The path length $R$ of an implanted ion is the integral of $\mathrm{d}E/S(E)$ from rest up to the implant energy, where $S=|\mathrm{d}E/\mathrm{d}x|$ is the energy loss per unit length. A range code does this as a sum over steps. The example is a 12 keV silicon ion in germanium, with a universal formula for nuclear stopping and a Lindhard–Scharff term for the electrons. The error is measured against a fine integration of the same model, so it is purely numerical. How many equal energy steps would bring it down to 1 %, and what do equal velocity steps save?

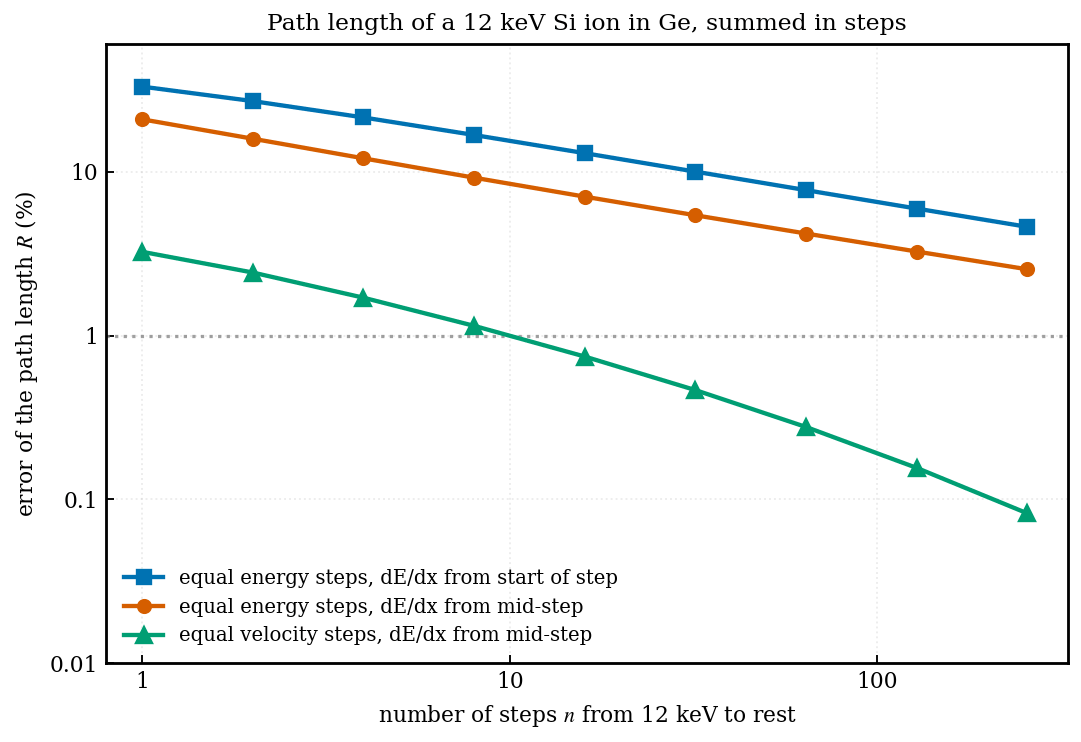

**The readings**

The orange curve never reaches the dotted 1 % line, so the number of steps it needs, $N$, has to be extrapolated. Take two circles a factor of 16 apart:

- at $n=16$, the error is $7.1\pm0.2$ %
- at $n=256$, the error is $2.55\pm0.08$ %

The uncertainties are about 3 %, which is what interpolation by eye on this logarithmic axis allows.

**The extrapolation**

If the error falls as $n^{-s}$, then

$$s=\frac{\ln(7.1/2.55)}{\ln 16}\approx 0.369,$$

with a reading uncertainty of about 0.02. Continuing from the last circle down to 1 % gives

$$N\approx 256\times 2.55^{1/0.369}\approx 3.2\times10^{3}.$$

To carry the uncertainty through, shift one reading at a time. Moving the circle at $n=256$ by its error bar changes $N$ by roughly 500 to 600, because that reading sets both the slope and the distance still to go. Moving the other changes it by a little over 200. Combined in quadrature, the result is

$$N=(3.2\pm0.6)\times10^{3}.$$

This covers reading error only. The straight continuation is an additional assumption, and any further flattening of the curve would raise $N$.

Now find where the green curve crosses the dotted line and divide that $n$ into $N$. The saving is more than two orders of magnitude, for the same stopping formula and the same mid-step rule.

**Why the exponent is so small**

For a smooth integrand, the midpoint rule converges as $n^{-2}$. Here $1/S$ grows without bound as the ion comes to rest. The area under it stays finite, but equal energy steps resolve that end badly. If $S\propto E^{p}$ with $\tfrac12\le p<1$, the error falls only as $n^{-(1-p)}$. A pure $\sqrt E$ law would therefore give $s=0.5$. The measured slope is shallower, by far more than the reading uncertainty, because the nuclear part of this formula drops faster than $\sqrt E$ at the lowest energies. Since the total is not a single power law, $1-s$ should not be taken as its local exponent.

The blue curve shows what the sampling rule does while the energy grid stays fixed. Over the right half of the plot it runs almost parallel to the orange one. Moving the sample from the start of the step to its middle thus gains a factor in the error but hardly changes the exponent. With so shallow a slope, even that factor is worth a lot: follow a horizontal line from the orange circle at $n=32$ to the blue curve, and you have to go to about five times as many steps.

**What the velocity grid changes**

Equal steps in velocity are narrow in energy near rest, and the last one has width $E_0/n^2$, with $E_0=12$ keV. Is this refinement the whole explanation? The figure contains a clean test. Compare the green triangle at $n=16$ with the orange circle at $n=256$. Their last steps are equally wide:

$$\frac{12\,000\ \text{eV}}{16^2}=\frac{12\,000\ \text{eV}}{256}\approx 47\ \text{eV}.$$

Everywhere above that last step, the orange grid is the finer of the two. Yet the two markers lie on opposite sides of the dotted line, and the grid with sixteen times fewer steps is the one below it.

So the position of the sample matters as well as the width of the step. In a last step from energy $h$ to rest, the middle in energy is $h/2$, but the middle in velocity is $h/4$. Take $S=c\sqrt E$, with $c$ a constant, as a test case:

- exact path: $2\sqrt h/c$
- sampled at $h/2$: $\sqrt2\,\sqrt h/c$, which is 29 % too short
- sampled at $h/4$: $2\sqrt h/c$, which is exact

In the variable $v\propto\sqrt E$, the factor $\mathrm{d}E\propto v\,\mathrm{d}v$ cancels the divergence of $1/\sqrt E$. The real stopping law is not a pure square root, so the cancellation is incomplete and the green curve still has an error to work off.

**Choosing the setting**

At $N\approx3200$, an equal energy step is about 4 eV wide, all the way from 12 keV to rest. More than nine in ten of these steps lie above 1 keV, where $S$ changes by only about a factor of two and much wider steps would do. Fewer than thirty lie in the last 100 eV, where $1/S$ climbs steeply. Raising the step count therefore spends most of the effort where it is least needed. For this integral, change the step variable first.

Run time: the run behind this took 0.19 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
